Three-dimensional Poole–Frenkel enhancement of trap emission

The field in a photodiode lowers the Coulomb barrier of an attractive centre by an amount that depends on the direction in which the carrier leaves. Averaging the emission rate over all directions gives the enhancement R = e(F)/e(0) in closed form. From it follow the shift of the apparent activation energy and the dark signal of a pixel that contains one such centre.

1. Premises and conventions

The emitted carrier is an electron, and q > 0 is the elementary charge. F ≥ 0 is the magnitude of the electric field, ε is the absolute static permittivity, k is Boltzmann's constant and T is the temperature. The distance from the centre is r. The angle θ is measured from the direction of the electric force on the electron, which is opposite to the field vector. The derivation rests on five premises.

(a) The centre is neutral when it holds the electron and has charge +q when it is empty. The departing electron is attracted as by a point charge +q in a homogeneous, isotropic dielectric.

(b) The field is uniform. Energies are measured from the conduction-band edge at zero field, far from the centre. The occupied level lies at −E₀ and is not shifted by the field.

(c) The electron leaves along a straight ray. In the forward hemisphere, 0 ≤ θ < π/2, it passes classically over the highest point of the potential energy on that ray. With E_b(θ) the height of this point above the level, the emission rate per unit solid angle is

de/dΩ = (A/4π) exp[−E_b(θ)/kT].   (1)

The prefactor A depends neither on direction nor on field. Tunnelling is left out.

(d) In the backward hemisphere, π/2 ≤ θ ≤ π, the rate per unit solid angle keeps its zero-field value.

(e) The largest barrier lowering, Δ₀, calculated below, is smaller than E₀, so that a positive barrier remains in every direction.

2. The barrier along one ray

The Coulomb attraction and the applied field together give the potential energy

U(r,θ) = −q²/(4πεr) − qFr cos θ.   (2)

At F = 0 this energy rises towards zero as r → ∞, in every direction. The barrier is then E₀ for all θ, and integrating equation (1) over the full solid angle 4π gives

e(0) = A exp(−E₀/kT).   (3)

Now let F > 0 and take a forward ray, so that cos θ > 0. The radial derivative is

∂U/∂r = q²/(4πεr²) − qF cos θ.

It vanishes at one positive distance,

r_m(θ) = √[q/(4πεF cos θ)].   (4)

The second derivative, −q²/(2πεr³), is negative, so this point is a maximum. At r = r_m the two terms of equation (2) are equal, because the condition of zero slope, multiplied by r_m, reads q²/(4πεr_m) = qFr_m cos θ. Their common magnitude is the square root of their product:

√[(q²/(4πε)) · qF cos θ] = ½ √[q³F cos θ/(πε)].

The energy at the maximum is minus twice this magnitude:

U(r_m,θ) = −Δ₀ √(cos θ),  with  Δ₀ = √[q³F/(πε)].   (5)

The height of the maximum above the level at −E₀ is therefore

E_b(θ) = E₀ − Δ₀ √(cos θ),  0 ≤ θ < π/2.   (6)

The lowering equals Δ₀ along the force and tends to zero as the ray approaches the equatorial plane.

On a backward ray with cos θ < 0, equation (2) becomes −q²/(4πεr) + qFr|cos θ|. Its slope is positive at every r, and it grows without bound. Such a ray has no maximum from which a barrier could be taken, which is why premise (d) states a separate rule for this hemisphere. The rule joins continuously to equation (6) at θ = π/2, where the lowering is zero.

3. The average over directions

Define the dimensionless lowering

g = Δ₀/kT = √[q³F/(πε)]/kT.   (7)

Dividing equation (1) by equation (3), and using equation (6), gives the normalised rate per unit solid angle in the forward hemisphere:

[1/e(0)] de/dΩ = (1/4π) exp[g √(cos θ)].

In the backward hemisphere the same quantity is 1/4π. The solid-angle element, integrated over azimuth, is 2π sin θ dθ. The enhancement is the sum of both hemispheres:

R = ½ ∫₀^{π/2} exp[g √(cos θ)] sin θ dθ + ½ ∫_{π/2}^{π} sin θ dθ.   (8)

The second integral equals 1, so the backward hemisphere contributes 1/2. In the first integral put u = cos θ, with du = −sin θ dθ. The minus sign reverses the limits, and the forward contribution becomes

½ ∫₀¹ exp(g√u) du.

Next put s = √u, so that du = 2s ds. The factor 2 cancels the factor ½:

½ ∫₀¹ exp(g√u) du = ∫₀¹ s exp(gs) ds.   (9)

Integration by parts, for g > 0, gives

∫₀¹ s exp(gs) ds = exp(g)/g − (1/g) ∫₀¹ exp(gs) ds
= exp(g)/g − [exp(g) − 1]/g²
= [1 + (g − 1) exp(g)]/g².

Adding the backward contribution yields the result:

e(F)/e(0) = R(g) = 1/2 + [1 + (g − 1) exp(g)]/g².   (10)

4. Weak and strong fields

Expanding the exponential in equation (9) and integrating term by term gives

R(g) = 1/2 + Σ_{n=0}^{∞} gⁿ/[n!(n + 2)]
= 1 + g/3 + g²/8 + g³/30 + …   (11)

The term n = 0 contributes 1/2, so R → 1 as F → 0, as required by equation (3). All coefficients are positive. Hence R increases with g, and at fixed temperature and permittivity it increases with F.

If every direction had the full lowering Δ₀, the enhancement would be the one-dimensional expression exp(g) = Σ gⁿ/n!. For each n ≥ 1 the coefficient in equation (11) is smaller than 1/n! by the factor 1/(n + 2), while the constant terms are both 1. It follows that

1 < R(g) < exp(g)  for g > 0.   (12)

For g → ∞, multiplying equation (10) by g exp(−g) gives

g exp(−g) R(g) = 1 − 1/g + exp(−g)/g + (g/2) exp(−g) → 1.

The leading behaviour is thus R ≈ exp(g)/g. The exponent is that of the one-dimensional expression, and the factor 1/g comes from the angular average.

5. Apparent activation energy

Let the apparent activation energy be E_a(F) = −∂ ln e(F)/∂(1/kT), taken at fixed F. Let ε be independent of temperature, so that Δ₀ is constant in this derivative. Since ln e(F) = ln e(0) + ln R(g) and g = Δ₀/kT, the chain rule gives

E_a(0) − E_a(F) = Δ₀ R′(g)/R(g),   (13)

where the prime denotes d/dg. Any temperature dependence of A or E₀ is contained in e(0) and cancels in this difference. Differentiating equation (9) under the integral sign and integrating by parts gives

R′(g) = ∫₀¹ s² exp(gs) ds
= exp(g)/g − (2/g) ∫₀¹ s exp(gs) ds
= [(g² − 2g + 2) exp(g) − 2]/g³.   (14)

For 0 < s < 1 the inequality 0 < s² < s holds. The integral in equation (14) is therefore positive and smaller than the integral in equation (9), which in turn equals R − 1/2. Hence 0 < R′/R < 1. The field reduces the apparent activation energy, but by less than the largest barrier lowering Δ₀.

6. From emission to dark signal

Let the centre lie in a depleted region where free-carrier capture is set to zero. Electron emission empties it at the rate e(F). Hole emission, which is the transfer of a valence electron to the centre, refills it at the rate e_p. The hole leaves a neutral centre behind, so it has no Coulomb barrier of the form (2), and e_p is taken as independent of the field.

If f is the probability that the centre holds the electron, the steady state requires

e_p(1 − f) = e(F) f,  so that  f = e_p/[e(F) + e_p].

Each cycle releases one electron and one hole. The electron generation rate is

G(F) = e(F) f = e(F) e_p/[e(F) + e_p].   (15)

With e(F) = R e(0), the ratio to the zero-field value is

G(F)/G(0) = R [e(0) + e_p]/[R e(0) + e_p].   (16)

For R > 1 the fraction multiplying R is smaller than 1. The dark signal therefore rises by a smaller factor than the electron emission rate. As R → ∞, the ratio tends to 1 + e_p/e(0), because refilling then sets the pace of the cycle.

7. Numerical illustration

Consider a model photodiode at T = 330 K that contains one Coulombic metal-related centre obeying premises (a) to (e). The local field is F = 5 × 10⁴ V/cm. The assumed model parameters are a relative permittivity of 12, a level depth E₀ = 0.55 eV, a prefactor A = 10¹¹ s⁻¹ and a hole emission rate e_p = 5000 s⁻¹. Every generated electron is taken to be collected by the pixel.

Equation (5) gives the largest lowering, Δ₀ = 49.0 meV, which is smaller than E₀ as premise (e) requires. Along the force, the barrier maximum lies at r_m(0) = 4.90 nm. The thermal energy is kT = 28.4 meV, and hence

g = 1.723.

The forward hemisphere contributes [1 + (g − 1) exp(g)]/g² = 1.701. With the backward contribution of 1/2, the enhancement is

R = 2.201.

The one-dimensional expression would give exp(g) = 5.600. By equation (13), the apparent activation energy of electron emission falls by 28.4 meV.

Equation (3) gives e(0) = 398 s⁻¹, and the field raises this rate to e(F) = 877 s⁻¹. Inserting both rates in equation (15) gives the dark signal of the centre:

G(0) = 369 electrons per second,
G(F) = 746 electrons per second.

In this model the field thus multiplies the dark signal of the centre by 2.02, while it multiplies the electron emission rate by 2.20.

The dark signal falls further behind the electron emission rate as the field grows, and the one-dimensional expression exp(g) rises well above both. The three enhancement factors are plotted against F, with the temperature held at 330 K, the relative permittivity at 12, E₀ at 0.55 eV, A at 10¹¹ s⁻¹ and e_p at 5000 s⁻¹. The vertical line marks the field of the example, F = 5 × 10⁴ V/cm.

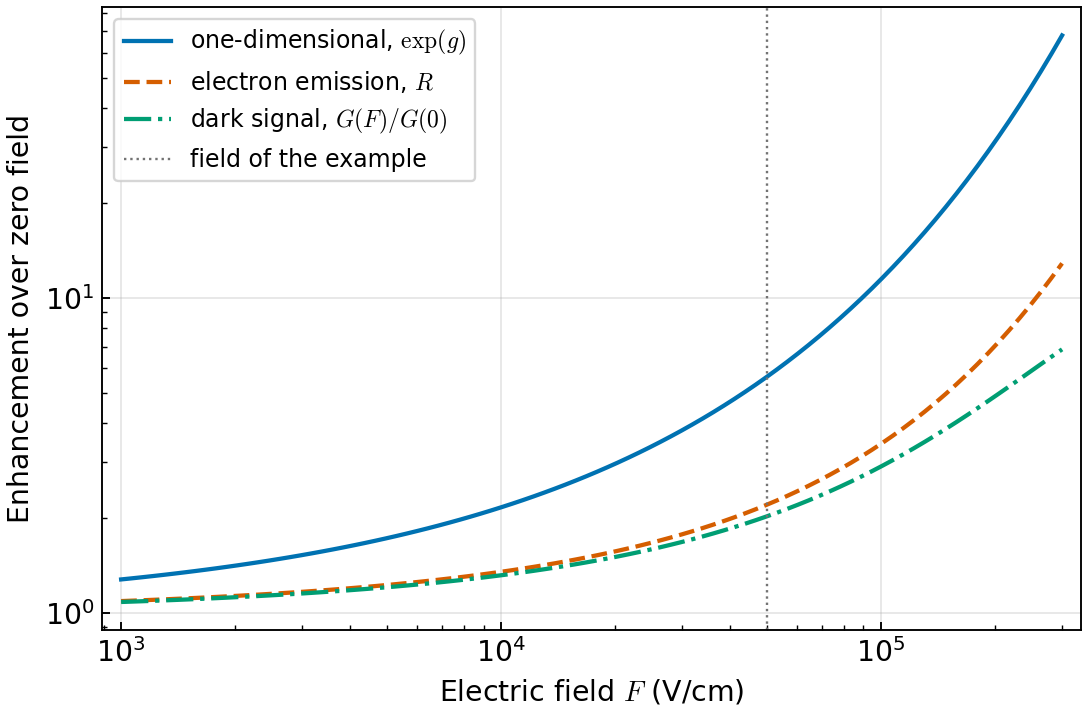

